# The quantum pendulum and the $n$-fold hindered rotor

## Hamiltonian, conventions and result

A body with constant moment of inertia $I$ turns through an angle $\phi$ about a fixed axis, in a potential with $n$ equal wells per turn:

$$H=-F\frac{d^2}{d\phi^2}+\frac V2\,(1-\cos n\phi),\qquad F=\frac{\hbar^2}{2I}. \tag{1}$$

Here $n$ is a positive integer, $V\ge 0$ is the barrier height, and energies are counted from the bottom of a well. Wave functions obey $\psi(\phi+2\pi)=\psi(\phi)$. For two groups of a molecule turning against each other, $I$ is the reduced moment of inertia. For a plane pendulum of mass $M$ and length $\ell$ under gravitational acceleration $g$, $n=1$, $I=M\ell^2$ and $V=2Mg\ell$.

A state is said to have the symmetry label $\sigma$ if

$$\psi(\phi+2\pi/n)=e^{2\pi i\sigma/n}\,\psi(\phi). \tag{2}$$

This defines $\sigma$ modulo $n$, and we choose $-n/2<\sigma\le n/2$.

Mathieu's equation and the Floquet condition with exponent $\nu$ are taken in the form

$$y''+(a-2q\cos 2x)\,y=0,\qquad y(x+\pi)=e^{i\pi\nu}y(x). \tag{3}$$

For real $q$ and $\nu$, the values of $a$ that admit a nonzero solution are the characteristic values $a^{(v)}(\nu,q)$, numbered $v=0,1,2,\dots$ in ascending order and with multiplicity. The shift $x\to x+\pi/2$ reverses the sign of $q$ and preserves the Floquet condition, so these values are even in $q$.

We shall derive twice that $\sigma$ is an integer and that the levels of (1) are

$$E_{v\sigma}=\frac V2+\frac{n^2F}{4}\,a^{(v)}(\nu,q),\qquad |q|=Q\equiv\frac{V}{n^2F},\qquad \nu=\frac{2\sigma}{n}. \tag{4}$$

Each route also gives the high-barrier expansion, for $Q\to\infty$ at fixed $v$:

$$E_{v\sigma}=n\sqrt{FV}\left(v+\tfrac12\right)-\frac{n^2F}{16}\left(2v^2+2v+1\right)+O\!\left(n^2F\,Q^{-1/2}\right). \tag{5}$$

Both derivations use the abbreviations $\lambda=\sqrt Q$ and $\varepsilon=4E/(n^2F)$.

## First derivation: the differential equation

### Reduction to Mathieu's equation

Put $x=n\phi/2$ and $\psi(\phi)=y(x)$. Then $d^2/d\phi^2=(n^2/4)\,d^2/dx^2$, and $H\psi=E\psi$ becomes

$$-\frac{n^2F}{4}\,y''+\frac V2(1-\cos 2x)\,y=Ey .$$

Division by $-n^2F/4$ gives

$$y''+\left[\frac{4(E-V/2)}{n^2F}+\frac{2V}{n^2F}\cos 2x\right]y=0 .$$

This is the differential equation in (3), with

$$a=\frac{4(E-V/2)}{n^2F}=\varepsilon-2Q,\qquad q=-Q. \tag{6}$$

### The boundary condition

Let $y_1$ and $y_2$ be the solutions with $y_1(0)=y_2'(0)=1$ and $y_1'(0)=y_2(0)=0$. The transfer matrix

$$T=\begin{pmatrix}y_1(\pi)&y_2(\pi)\\ y_1'(\pi)&y_2'(\pi)\end{pmatrix}$$

carries the pair $(y,y')$ across one period of the potential. Its determinant is the Wronskian, which is constant because the equation has no first-derivative term. Hence $\det T=1$.

A full turn of $\phi$ advances $x$ by $n\pi$. The single-valued solutions are therefore those whose initial data are unchanged by $T^n$. They form a subspace that $T$ maps into itself and on which $T^n=1$. On this subspace $T$ can be diagonalised, and its eigenvalues are $n$th roots of unity, $\mu=e^{2\pi i\sigma/n}$ with integer $\sigma$. Conversely, an eigenvector of $T$ with such an eigenvalue generates a single-valued solution.

That solution satisfies $y(x+\pi)=\mu\,y(x)$, which is both (2) and the Floquet condition in (3). Comparing the phases gives $\nu=2\sigma/n$ modulo 2. Thus $a$ must be a characteristic value for this exponent, and solving (6) for $E$ gives (4).

Since $\mu^2-\mu\operatorname{tr}T+1=0$, the characteristic values are the roots in $a$ of

$$y_1(\pi)+y_2'(\pi)=2\cos\frac{2\pi\sigma}{n}. \tag{7}$$

The right side is even in $\sigma$, so the labels $\sigma$ and $-\sigma$ have the same energies.

### High barrier: counting zeros with a contour integral

With $1-\cos2x=2\sin^2x$ the equation reads $y''=(4\lambda^2\sin^2x-\varepsilon)\,y$. The logarithmic derivative $w=y'/y$ obeys the Riccati equation

$$w'+w^2=4\lambda^2\sin^2x-\varepsilon. \tag{8}$$

The coefficients of the linear equation are entire functions, so $y$ is entire and $w$ has a simple pole of residue 1 at each zero of $y$. Take a circle of fixed radius less than $\pi/2$ about $x=0$ in the complex plane. For a state with $v$ zeros in the well, and no other zeros within the circle, the argument principle gives

$$\frac{1}{2\pi i}\oint w\,dx=v. \tag{9}$$

For a level near the bottom of the well, $E/V=\varepsilon/(4\lambda^2)$ tends to zero, so $\varepsilon$ has no term in $\lambda^2$. On the circle we assume the expansions

$$w=\lambda w_0+w_1+\frac{w_2}{\lambda}+\dots,\qquad \varepsilon=\lambda\varepsilon_0+\varepsilon_1+\frac{\varepsilon_2}{\lambda}+\dots$$

Equating powers of $\lambda$ in (8) yields

$$w_0^2=4\sin^2x,\qquad w_0'+2w_0w_1=-\varepsilon_0,\qquad w_1'+w_1^2+2w_0w_2=-\varepsilon_1 .$$

The root $w_0=-2\sin x$ gives $y$ the leading factor $e^{2\lambda\cos x}$, which decays away from the well. With this choice

$$w_1=\frac{\varepsilon_0-2\cos x}{4\sin x},\qquad w_2=\frac{w_1'+w_1^2+\varepsilon_1}{4\sin x}.$$

The right side of (9) does not depend on $\lambda$. The residue of $w_1$ at the origin must therefore be $v$, and that of $w_2$ must vanish. The first condition is $(\varepsilon_0-2)/4=v$, or $\varepsilon_0=2(2v+1)$. Using $1/\sin x=1/x+x/6+\dots$, we then find

$$w_1=\frac vx+\frac{2v+3}{12}\,x+O(x^3),$$

$$w_1'+w_1^2=\frac{v(v-1)}{x^2}+\frac{(2v+1)(2v+3)}{12}+O(x^2).$$

The second condition becomes

$$4\operatorname{Res}_{x=0}w_2=\frac{v(v-1)}{6}+\frac{(2v+1)(2v+3)}{12}+\varepsilon_1=0,$$

so that $\varepsilon_1=-(2v^2+2v+1)/4$. Together,

$$\varepsilon=2\lambda(2v+1)-\tfrac14\left(2v^2+2v+1\right)+O(1/\lambda). \tag{10}$$

Multiplying by $n^2F/4$ and using $n^2F\lambda=n\sqrt{FV}$ gives (5).

A state of label $\sigma$ is assembled by placing a copy of this solution in each well $x=j\pi$, with the phase $e^{i\pi\nu j}$. The mismatch between neighbouring copies at the barrier tops carries the factor $e^{-2\lambda}$, which vanishes faster than any power of $1/\lambda$. The series is therefore the same for all $n$ labels.

## Second derivation: the angular-momentum matrix

### Separation into chains

The functions $\langle\phi|m\rangle=e^{im\phi}/\sqrt{2\pi}$ with integer $m$ are a complete orthonormal basis of single-valued functions. Multiplication by $e^{\pm in\phi}$ changes $m$ to $m\pm n$, so

$$\langle m'|H|m\rangle=\left(Fm^2+\frac V2\right)\delta_{m'm}-\frac V4\left(\delta_{m',m+n}+\delta_{m',m-n}\right).$$

The remainder of $m$ modulo $n$ is conserved. The matrix splits into $n$ uncoupled chains $m=\sigma+nk$, one for each integer $\sigma$ in the chosen range, with $k$ running over all integers. Every basis function in a chain satisfies (2). The amplitudes $c_k$ of an eigenvector obey

$$\left[F(\sigma+nk)^2+\frac V2-E\right]c_k-\frac V4\,(c_{k+1}+c_{k-1})=0 .$$

Divide by $n^2F/4$ and introduce, for now as abbreviations, $\nu=2\sigma/n$ and $a=4(E-V/2)/(n^2F)$:

$$D_kc_k=Q\,(c_{k+1}+c_{k-1}),\qquad D_k=(\nu+2k)^2-a. \tag{11}$$

Thus $a$ is an eigenvalue of the real symmetric tridiagonal matrix with diagonal entries $(\nu+2k)^2$ and off-diagonal entries $-Q$.

### Identification of the eigenvalues

A normalisable eigenvector has bounded amplitudes. Since $D_k$ grows as $4k^2$, (11) then implies $c_k=O(k^{-2})$, and repeating the argument shows that $c_k$ falls faster than any power of $|k|$. The generating function

$$y(x)=\sum_k c_k\,e^{i(\nu+2k)x}$$

can therefore be differentiated term by term. The coefficient of $e^{i(\nu+2k)x}$ in $y''+ay$ is $-D_kc_k$, and in $2Q\cos2x\;y$ it is $Q(c_{k+1}+c_{k-1})$. By (11) their sum vanishes. Each term also acquires the factor $e^{i\pi\nu}$ under $x\to x+\pi$, so $y$ solves (3) with $q=-Q$.

Conversely, if $y$ solves (3) with $q=-Q$, then $e^{-i\nu x}y$ is smooth and has period $\pi$, and its Fourier coefficients are a square-summable solution of (11). The eigenvalues of the chain are therefore the characteristic values $a^{(v)}(\nu,-Q)$, which proves (4).

For $Q>0$ the chain also supplies an equation for these values. The ratios $r_k=c_k/c_{k-1}$ satisfy $r_k=Q/(D_k-Qr_{k+1})$. The square-summable solution is the minimal solution of the recurrence as $k\to\infty$, so by Pincherle's theorem the continued fraction obtained by iteration converges to its ratio. Treating $k\to-\infty$ in the same way and inserting both results into (11) at $k=0$ gives, for $c_0\neq0$,

$$D_0=\cfrac{Q^2}{D_1-\cfrac{Q^2}{D_2-\cdots}}+\cfrac{Q^2}{D_{-1}-\cfrac{Q^2}{D_{-2}-\cdots}}. \tag{12}$$

### High barrier: an oscillator on the chain

For large $Q$ we assume that the amplitudes are samples $c_k=f(p_k)$ of a smooth, decaying function at the points $p_k=\nu+2k$. Equation (11) is satisfied if

$$p^2f(p)-Q\,[f(p+2)+f(p-2)]=af(p).$$

Taylor's theorem gives

$$f(p+2)+f(p-2)=2f+4f''+\tfrac43f^{(4)}+\tfrac{8}{45}f^{(6)}+\dots$$

The scaling $p=\sqrt{2\lambda}\,\xi$ makes $p^2$ and $4Q\,d^2/dp^2$ of the same order. With $a+2Q=\varepsilon$ and $\partial=d/d\xi$,

$$\left[2\lambda\left(\xi^2-\partial^2\right)-\frac13\,\partial^4-\frac{1}{45\lambda}\,\partial^6-\dots\right]f=\varepsilon f. \tag{13}$$

Define $b=(\xi+\partial)/\sqrt2$, for which $[b,b^\dagger]=1$ and $\xi^2-\partial^2=2b^\dagger b+1$. The leading operator in (13) has the nondegenerate eigenvalues $2\lambda(2v+1)$, with oscillator eigenstates $|v\rangle$. From $\partial=(b-b^\dagger)/\sqrt2$,

$$\partial^2|v\rangle=\tfrac12\left[\sqrt{v(v-1)}\,|v-2\rangle-(2v+1)|v\rangle+\sqrt{(v+1)(v+2)}\,|v+2\rangle\right].$$

Because $\partial^2$ is Hermitian, the expectation value of $\partial^4$ is the squared norm of this vector:

$$\langle v|\partial^4|v\rangle=\frac{v(v-1)+(2v+1)^2+(v+1)(v+2)}{4}=\frac34\left(2v^2+2v+1\right).$$

First-order perturbation theory in $-\partial^4/3$ thus shifts $\varepsilon$ by $-(2v^2+2v+1)/4$. Its second-order contribution has energy denominators proportional to $\lambda$ and is of order $1/\lambda$, as is the first-order contribution of the $\partial^6$ term. Hence

$$E=\frac{n^2F}{4}\left[2\lambda(2v+1)-\frac{2v^2+2v+1}{4}+O(1/\lambda)\right],$$

which is (5). The exponent $\nu$ fixes where $f$ is sampled but does not appear in (13), so every chain has the same series.

## What each route assumes

**Shared premises.** There is one angular coordinate, $F$ is constant, the potential is the single harmonic in (1), and $\psi$ has period $2\pi$. Neither proof of (4) restricts the size of $V/F$.

**The differential route.** For (4) it uses existence and uniqueness for a linear differential equation, the periodicity of its coefficients and the constancy of the Wronskian. Single-valuedness is imposed after the equation has been solved, and it quantises $\nu$ through $T^n$. For (5) it assumes that level $v$ has $v$ zeros inside the contour, and that $w$ has a uniform asymptotic expansion on the contour, built on the branch that decays away from the well.

**The matrix route.** For (4) it uses the completeness of the Fourier basis and the square summability of the amplitudes. Single-valuedness is built into the basis, and $\sigma$ arises from a selection rule. The three-term form of (11) rests on the potential having one harmonic. Equation (12) further requires $c_0\ne0$; otherwise it is centred on an index with nonzero amplitude. For (5) the route assumes that the low eigenvectors are samples of a smooth function whose Taylor series can be ordered in powers of $1/\lambda$. The sampling step in $\xi$ is $\sqrt{2/\lambda}$, while $|v\rangle$ varies on the scale $1/\sqrt{2v+1}$, so this premise requires $2v+1\ll\lambda$.

The two high-barrier premises describe the same range: by (5), $E/V\simeq(2v+1)/(2\lambda)$, so a smooth eigenvector on the chain is a level deep in the well. Both routes give an asymptotic series that is independent of $\sigma$. The splitting between labels follows from (7), (11) or (12).

## Two model rotors

Energies are now given as wavenumbers, $E/hc$. The characteristic values in (4) are obtained by diagonalising (11) with $|k|\le10$.

### A low sixfold barrier

Consider a model deposition precursor in which a methyl group turns against a planar frame with a twofold axis. The potential is unchanged by rotations through $2\pi/3$ and $\pi$, and hence through $\pi/3$, so its lowest harmonic has $n=6$. With the assumed values $F=$ 5.5 cm⁻¹ and $V=$ 5 cm⁻¹, $Q=$ 0.0253. Since $\lambda<1$, no level meets the premise of (5), and we expand in $Q$ instead.

For $|\sigma|<n/2$ the lowest root of (12) starts from $a=\nu^2$. Inserting $D_{\pm1}\simeq4(1\pm\nu)$ gives $a\simeq\nu^2-Q^2/[2(1-\nu^2)]$, or

$$E_{0\sigma}\simeq F\sigma^2+\frac V2-\frac{V^2}{8F(n^2-4\sigma^2)}. \tag{14}$$

For $\sigma=n/2$ the chain is symmetric under $k\to-1-k$, so $c_{-1}=\pm c_0$. Equation (11) at $k=0$, with $c_1/c_0\simeq Q/8$, gives $a\simeq1\mp Q-Q^2/8$, or

$$E\simeq\frac{n^2F}{4}+\frac V2\mp\frac V4-\frac{V^2}{32n^2F}. \tag{15}$$

| $\sigma$ | $v$ | $\nu$ | $E$ from (4), cm⁻¹ | $E$ from (14) or (15), cm⁻¹ |
|---|---|---|---|---|
| 0 | 0 | 0 | 2.4842 | 2.4842 |
| ±1 | 0 | ±1/3 | 7.9822 | 7.9822 |
| ±2 | 0 | ±2/3 | 24.4716 | 24.4716 |
| 3 | 0 | 1 | 50.7461 | 50.7461 |
| 3 | 1 | 1 | 53.2460 | 53.2461 |

The free-rotor pairs $m=\pm1$ and $m=\pm2$ remain degenerate. The pair $m=\pm3$ lies in a single chain and is split by 2.50 cm⁻¹, which is $V/2$ to first order.

### A high threefold barrier

Consider a model process-gas molecule made of two coaxial threefold groups, so that $n=3$. With the assumed values $F=$ 3 cm⁻¹ and $V=$ 400 cm⁻¹, $Q=$ 14.8 and $\lambda=$ 3.85.

| $v$ | $E_{v0}$ from (4), cm⁻¹ | $E_{v,\pm1}-E_{v0}$ from (4), cm⁻¹ | $E$ from (5), cm⁻¹ |
|---|---|---|---|
| 0 | 50.21 | 1.9 × 10⁻⁴ | 50.27 |
| 1 | 146.85 | −0.0096 | 147.45 |
| 2 | 235.13 | 0.21 | 237.87 |

For these three levels of the model, the two terms of (5) exceed $E_{v0}$ by less than 2 percent. The splitting between labels grows in magnitude with $v$, and in each row it is smaller in magnitude than the difference between (5) and $E_{v0}$.

The passage from the exact levels (4) to the high-barrier expansion (5) is plotted for $v=0$ and $v=1$ as the barrier $V$ is raised from zero, with $n=3$ and $F=$ 3 cm⁻¹ held fixed. At $V=0$ the exact levels have the free-rotor energies $Fm^2$, with $|m|=0,1$ for $v=0$ and $|m|=2,3$ for $v=1$. As $V$ grows, the levels with $\sigma=0$ and $\sigma=\pm1$ draw together and approach the two terms of (5), and this takes a higher barrier for $v=1$ than for $v=0$, in keeping with the premise $2v+1\ll\lambda$.

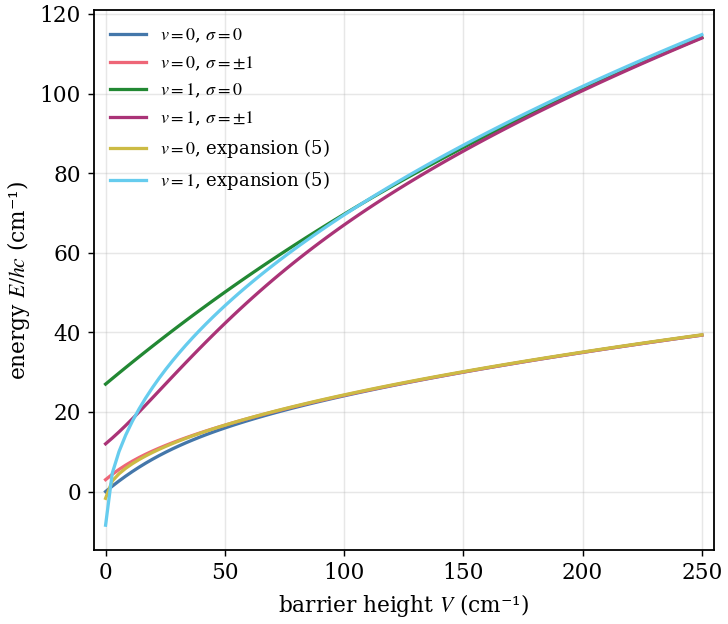

